# Will the 5p shell settle, and when can I stop?

**Q:** I have a plot of an orbital relaxing step by step. How do I decide whether the iteration needs damping, and how many steps reach 1 meV?

**A:** Follow the shell itself. Here it is the 5p shell of a free Hf⁴⁺ ion, released from its frozen neutral-atom shape. The curves are a one-orbital model, fitted to two energies from a spherical LDA calculation: the lowering estimated without interaction and the full one. At each black dot the shell knows the true slope, but its dashed trial curve leaves out the extra stiffness from the interaction. It jumps to the dashed minimum, then feels the blue curve.

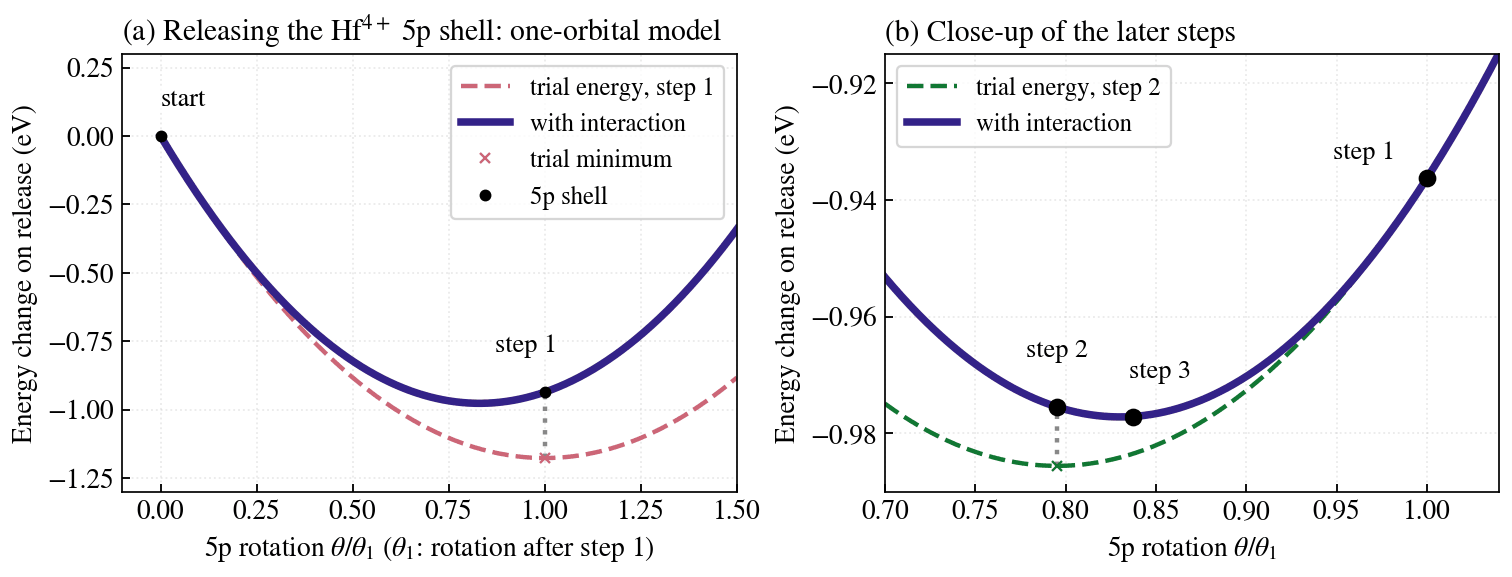

## Get one number from the turn back

The first jump has length 1. In (b), read how far the shell moves back from step 1 to step 2, and call that distance $k$. It is the interaction's share of the curvature divided by the trial curvature. Every later move is the previous one times $-k$, which is why step 3 lands on the other side of the minimum from step 2.

You can check $k$ in (a): divide the length of the dotted line by the depth of the cross below the start.

## Decide

**Damping?** The model's energy at step 1 is $-A(1-k)$, where $A$ is the depth of the cross. So for a repulsive interaction, one look suffices: if the step 1 dot lies below the start, $k<1$ and the undamped shell settles. Had it landed above, the jumps would grow, even though the blue curve would still have a perfectly good minimum.

**When to stop?** In (b), step 1 sits about 0.04 eV above the blue minimum. On a parabola, the excess energy shrinks by $k^2$ per step. Put in your $k$: step 2 just misses 1 meV, and step 3 is below 0.1 meV. Stop there, undamped.

In a real calculation, several empty orbitals mix in, each with its own stiffness, so check that successive moves keep shrinking.